# Row-dependent error from parasitic light sensitivity

A global-shutter pixel ends the exposure of all rows at one instant and then holds each signal until its row is read. Light that reaches the storage nodes during this wait changes the held signal. For a static scene exposed for a time $T$, the row read at index $n$ acquires the relative error

$$\varepsilon_n=\frac{e\,(t_0+n\,t_{\rm row})}{T},$$

where $t_0$ is the wait of the first row, $t_{\rm row}$ the row period and $e$ the responsivity of the storage to light, as a fraction of the photodiode responsivity. The derivation below follows the voltages through a pixel with two storage capacitors, which fixes what $e$ means when the signal is held as a voltage.

## 1. Premises and conventions

**Pixel.** The photodiode lies in the upper silicon layer of a stack and the storage capacitors in the lower one. A transfer gate moves the photoelectrons to a floating diffusion of capacitance $C_F$. A source follower of gain $A$ drives two storage capacitors: $C_R$ holds the reset level and $C_S$ the signal level. At readout both held voltages pass through a second stage of gain $B$, and the pixel output is the reset level minus the signal level. All gains and capacitances are constant and positive.

**Signs.** The elementary charge is $q>0$. The photodiode and both storage nodes collect electrons, so a collected electron lowers the voltage of its node. The letter $e$ denotes the responsivity fraction, and exponentials are written $\exp$.

**Light.** The optical power on the pixel is $P(t)$, with a fixed spectrum and a fixed distribution of angles. The photodiode collects $rP$ electrons per unit time. The nodes of $C_S$ and $C_R$ collect $k_SP$ and $k_RP$ electrons per unit time. These coefficients do not depend on the node voltages. The shielding by the stack enters through $k_S$ and $k_R$.

**Dark currents.** Without light the three nodes collect $J_D$, $J_S$ and $J_R$ electrons per unit time, constant in time and unaffected by the light.

**Timing.** The exposure runs from $t=-T$ to $t=0$. At $t=0$ the reset level is sampled, the charge is transferred completely, and the signal level is sampled, in this order and in a time taken as zero. Both capacitors are then isolated. Row $n$ is read at

$$t_n=t_0+n\,t_{\rm row},\qquad n=0,1,\dots,N-1, \tag{1}$$

with $t_0\ge 0$ and $t_{\rm row}>0$. The index $n$ counts rows in the order of reading.

**Averages.** All signals are averages over repeated frames, so that zero-mean noise drops out. Shot noise enters in Section 8, where it is stated separately.

## 2. The held voltages

Below saturation, the number of electrons transferred at $t=0$ is the integral of the collection rate over the exposure:

$$Q=\int_{-T}^{0}\bigl(rP+J_D\bigr)\,dt. \tag{2}$$

Let $V_0$ be the reset voltage of the floating diffusion. The transferred charge $-qQ$ lowers it to $V_0-qQ/C_F$. With constant offsets $O_R$ and $O_S$ of the two sampling operations, the capacitors start their wait at

$$V_R(0)=AV_0+O_R,\qquad V_S(0)=A\left(V_0-\frac{qQ}{C_F}\right)+O_S. \tag{3}$$

After isolation each node changes through the electrons that it collects itself. Charge conservation on each capacitor gives

$$V_R(t_n)=V_R(0)-\frac{q}{C_R}\int_0^{t_n}(k_RP+J_R)\,dt, \tag{4}$$

$$V_S(t_n)=V_S(0)-\frac{q}{C_S}\int_0^{t_n}(k_SP+J_S)\,dt. \tag{5}$$

The output is $D_n=B\,[V_R(t_n)-V_S(t_n)]$. Inserting (3) to (5), the terms $AV_0$ cancel, and

$$\frac{D_n}{B}=O_R-O_S+\frac{AqQ}{C_F}+\frac{q}{C_S}\int_0^{t_n}(k_SP+J_S)\,dt-\frac{q}{C_R}\int_0^{t_n}(k_RP+J_R)\,dt. \tag{6}$$

Electrons on the signal capacitor raise the output, as photoelectrons do. Electrons on the reset capacitor lower it.

## 3. Dark subtraction and the meaning of $e$

A dark frame is taken with the same $T$ and the same read times. Its output is (6) with $P=0$. It contains the offsets and every dark-current term, and these are the same in both frames because they do not depend on the light. The subtraction leaves

$$D_n-D_n^{\rm dark}=Bq\left[\frac{A}{C_F}\int_{-T}^{0}rP\,dt+\left(\frac{k_S}{C_S}-\frac{k_R}{C_R}\right)\int_0^{t_n}P\,dt\right]. \tag{7}$$

One photoelectron from the photodiode changes the output by $ABq/C_F$. Division by this conversion factor expresses the signal in equivalent photoelectrons, $S_n=(D_n-D_n^{\rm dark})\,C_F/(ABq)$:

$$S_n=r\int_{-T}^{0}P\,dt+e\,r\int_0^{t_n}P\,dt, \tag{8}$$

$$e=\frac{C_F}{A\,r}\left(\frac{k_S}{C_S}-\frac{k_R}{C_R}\right). \tag{9}$$

Equation (9) defines the responsivity fraction of a voltage-domain pixel. It compares the rates at which the same light changes the output through the storage nodes and through the photodiode. It is therefore not the ratio $k_S/r$ of collected electrons: an electron on $C_S$ counts as $C_F/(AC_S)$ photoelectrons.

The two storage nodes enter with opposite signs. If $k_S/C_S=k_R/C_R$, then $e=0$ and the output has no parasitic response, although both held voltages drift. If $k_R/C_R>k_S/C_S$, $e$ is negative and the parasitic signal darkens the image. From here on $e>0$ is taken.

If the light consists of several spectral lines $j$ with powers $P_j$ in fixed proportion, each line contributes to (8) with its own $r_j$ and $e_j$. The sum retains the form of (8) with

$$r=\frac{\sum_j r_jP_j}{\sum_j P_j},\qquad e=\frac{\sum_j e_j\,r_jP_j}{\sum_j r_jP_j}. \tag{10}$$

The effective fraction is the average of the $e_j$, weighted by the photoelectrons that each line generates in the photodiode. Two parts of a scene with different spectra can thus have different values of $e$.

## 4. Static scene: the ramp

In a static scene $P$ keeps one value at a given pixel from the start of the exposure until the pixel is read. Both integrals in (8) are then products:

$$S_n=rPT+e\,rP\,t_n. \tag{11}$$

The first term is the wanted signal $S=rPT$. The second is the parasitic signal. For $P>0$ their ratio is

$$\varepsilon_n=\frac{S_n-S}{S}=\frac{e\,t_n}{T}=\frac{e\,(t_0+n\,t_{\rm row})}{T}. \tag{12}$$

This is the stated result. The power and the photodiode responsivity have cancelled, so pixels of one row with equal $e$ have equal relative errors, whether they are bright or dim. The error acts as a row-dependent gain $1+\varepsilon_n$.

The reference in (12) is the wanted signal. Measured against the reported signal $S_n$, the parasitic part is $\varepsilon_n/(1+\varepsilon_n)$.

From one row to the next the relative error grows by

$$\varepsilon_{n+1}-\varepsilon_n=\frac{e\,t_{\rm row}}{T}>0, \tag{13}$$

so it is largest in the last row read:

$$\varepsilon_{N-1}=\frac{e\,[t_0+(N-1)\,t_{\rm row}]}{T}. \tag{14}$$

The absolute error $e\,rP\,t_n$ follows the same order if the illumination is uniform. In a structured scene it is proportional to the product $Pt_n$, and a bright pixel in an early row can have a larger absolute error than a dim pixel in the last one.

The exposure time acts in two ways. At fixed power the parasitic signal $e\,rP\,t_n$ is independent of $T$, while the wanted signal falls in proportion to $T$. At fixed exposure energy $PT$ the wanted signal is constant, and the parasitic signal grows as $1/T$ because a shorter exposure needs stronger light. In both cases the relative error is proportional to $1/T$.

## 5. Mean, spread and order of reading

The mean of $n$ over the $N$ rows is $(N-1)/2$. With (12) the mean relative error of the frame is

$$\bar\varepsilon=\frac{e}{T}\left[t_0+\frac{(N-1)\,t_{\rm row}}{2}\right]. \tag{15}$$

For the spread about this mean, the sum of squares gives $\overline{n^2}=(N-1)(2N-1)/6$. Hence

$$\overline{n^2}-\bar n^{\,2}=\frac{(N-1)(2N-1)}{6}-\frac{(N-1)^2}{4}=\frac{N^2-1}{12}. \tag{16}$$

The constant wait $t_0$ shifts every row equally and does not enter the spread. The standard deviation of the relative error over the rows is

$$\sigma_\varepsilon=\frac{e\,t_{\rm row}}{T}\sqrt{\frac{N^2-1}{12}}. \tag{17}$$

A common gain factor removes the mean (15) from the relative errors to first order in $e$, but not their variation from row to row.

A second frame read in the opposite order changes this. Let a row have index $n$ in the first frame and $N-1-n$ in the second, with the same static scene, exposure and timing. The mean of its two errors is

$$\frac{\varepsilon_n+\varepsilon_{N-1-n}}{2}=\frac{e}{2T}\bigl[2t_0+(N-1)\,t_{\rm row}\bigr]=\bar\varepsilon. \tag{18}$$

The index has dropped out. The average of the two frames has the same relative error in every row, and one gain factor $1/(1+\bar\varepsilon)$ removes it if all pixels share the same $e$.

## 6. Light that fades after the exposure

The ramp needs light during the wait. Let the power be $P_1$ during the exposure and afterwards

$$P(t)=P_1\left[b+(1-b)\exp(-t/\tau)\right],\qquad t>0, \tag{19}$$

with a constant background fraction $0\le b\le1$ and a decay time $\tau>0$. The second integral in (8) is elementary, and division by $rP_1T$ gives

$$\varepsilon_n=\frac{e}{T}\left[b\,t_n+(1-b)\,\tau\left(1-\exp(-t_n/\tau)\right)\right]. \tag{20}$$

For $b=1$, or for $\tau\to\infty$ at fixed $t_n$, this returns to $e\,t_n/T$. For $b=0$ the error rises towards the bound $e\tau/T$, and rows with $t_n\gg\tau$ have almost equal errors. For $b>0$ the slope at late times approaches $b\,e/T$ per unit time. Pulsed illumination thus reduces the late slope of the ramp by the factor $b$.

The plot below shows the relative error (20) in units of $e\tau/T$ against the wait in units of $\tau$, for the background fractions $b=1$, $1/2$ and $0$. The three curves start with the same slope and separate as the light fades. Without background the error levels off at its bound, while with $b=1/2$ it keeps rising, at late times with half the slope of the static ramp.

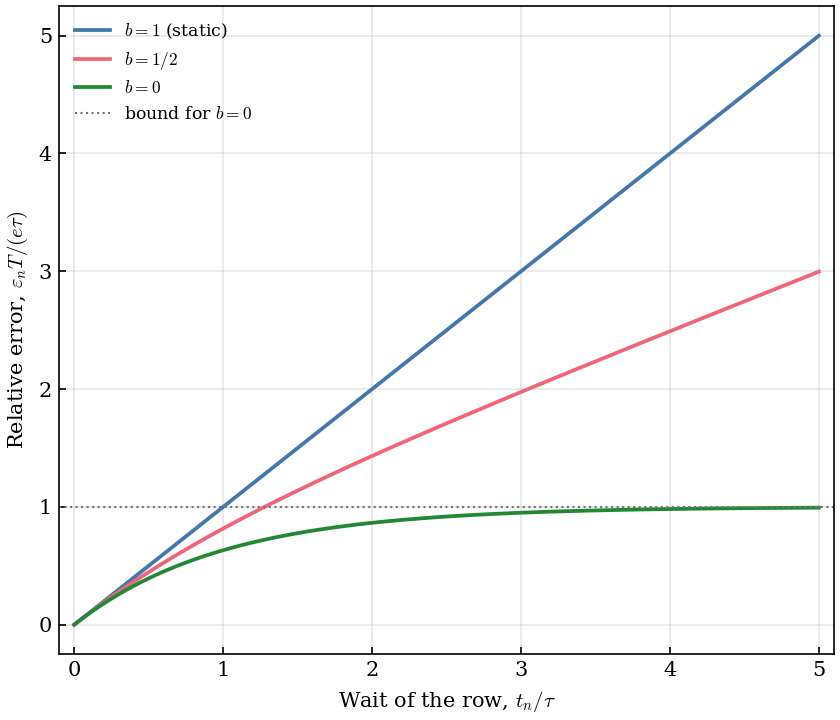

## 7. Saturated photodiode

The cancellation of $P$ in (12) relies on a photodiode that responds linearly. Suppose instead that the photodiode holds at most $N_f$ electrons, that its dark current is zero, and that excess electrons are drained without reaching the storage nodes. The rest of the chain remains linear. Define the overexposure factor

$$m=\frac{rPT}{N_f}\ge1. \tag{21}$$

The wanted signal is clipped at $N_f$, while the parasitic signal continues to follow the power. With $rP=mN_f/T$ from (21),

$$S_n=N_f+e\,rP\,t_n=N_f\left(1+\frac{m\,e\,t_n}{T}\right). \tag{22}$$

Relative to the clipped signal the error is $m$ times that of an unsaturated pixel. A highlight therefore has a steeper ramp than its surroundings, and its reported signal lies above the photodiode's saturation level.

## 8. Measurement, correction and tolerance

**Measurement of $e$.** Two frames of the same static, unsaturated scene are read with different waits $t_a<t_b$ at the same pixel. By (11) the signals are $y_a=rP(T+e\,t_a)$ and $y_b=rP(T+e\,t_b)$. Their ratio $\rho=y_b/y_a$ does not contain $rP$. Multiplying out gives $\rho\,(T+e\,t_a)=T+e\,t_b$, hence

$$e=\frac{T(\rho-1)}{t_b-\rho\,t_a}. \tag{23}$$

The denominator equals $T(t_b-t_a)/(T+e\,t_a)$ and is positive for $e>0$. The illumination need not be uniform or known.

**Correction.** With a known $e$ the wanted signal follows from (11) as $S=S_n/(1+\varepsilon_n)$. If the correction uses an estimate $\varepsilon_n'$ instead, the remaining relative error is

$$\frac{1+\varepsilon_n}{1+\varepsilon_n'}-1=\frac{\varepsilon_n-\varepsilon_n'}{1+\varepsilon_n'}. \tag{24}$$

It vanishes when the estimate is right. For an estimate of the form $\varepsilon_n'=e't_n/T$, part of the ramp remains if $0<e'<e$, and the ramp is reversed if $e'>e$.

**Tolerance.** Let the relative error be at most $\eta$ in every row. Since the last row has the largest error, the condition is $\varepsilon_{N-1}\le\eta$, or

$$T\ge T_{\min}=\frac{e\,[t_0+(N-1)\,t_{\rm row}]}{\eta}. \tag{25}$$

The minimum exposure is proportional to the wait of the last row. A shorter row period lowers it at unchanged $e$ and $t_0$.

**Comparison with shot noise.** Let the number of photoelectrons collected in the photodiode be Poisson distributed with mean $S$. Its relative standard deviation is $1/\sqrt S$ in one frame and $1/\sqrt{MS}$ in the average of $M$ independent frames. All frames are read in the same order, so that the error $\varepsilon_n$ is the same in each and remains in their average. This shot noise equals the systematic error of row $n$ at

$$M_n=\frac{1}{S\,\varepsilon_n^2}. \tag{26}$$

For fewer frames the photodiode shot noise is the larger of the two, and for more frames the parasitic error is.

## 9. Numerical illustration

A voltage-domain stacked pixel has $e=$ 10⁻⁶ and an exposure of $T=$ 20 µs. The model array has an assumed number of 1000 rows, an assumed row period of 5 µs and an assumed first wait of 50 µs. The scene is static, and the wanted signal is an assumed 10000 electrons in every pixel.

The last row has the index 999 and waits for 5045 µs, which is 252 times the exposure. This ratio multiplies $e$ in (12). The ramp has the following values.

| Quantity | Equation | Value |
|---|---|---|
| Relative error, first row | (12) | 2.50 × 10⁻⁶ |
| Increase per row | (13) | 2.50 × 10⁻⁷ |
| Relative error, last row | (14) | 2.52 × 10⁻⁴ |
| Mean over the frame | (15) | 1.27 × 10⁻⁴ |
| Standard deviation over the rows | (17) | 7.22 × 10⁻⁵ |

In the last row the parasitic signal is equivalent to 2.52 photoelectrons. The photodiode shot noise of a single frame is 100 electrons, which is larger. By (26) the two become equal in an average of about 1570 frames.

For an assumed tolerance of $\eta=$ 0.001, equation (25) requires an exposure of at least 5.04 µs. The exposure of 20 µs meets this condition.

If the light is a pulse that fades without background, with an assumed decay time of 10 µs, equation (20) gives 5.00 × 10⁻⁷ in the last row instead of 2.52 × 10⁻⁴. If the light is static but a highlight overexposes the photodiode by an assumed factor of $m=$ 100, equation (22) gives an error of 2.52 % of the saturation signal in the last row. All these values belong to the model array with its assumed timing; for a static, unsaturated scene the given $e$ and $T$ alone fix the error per unit of waiting time, 0.0500 per second.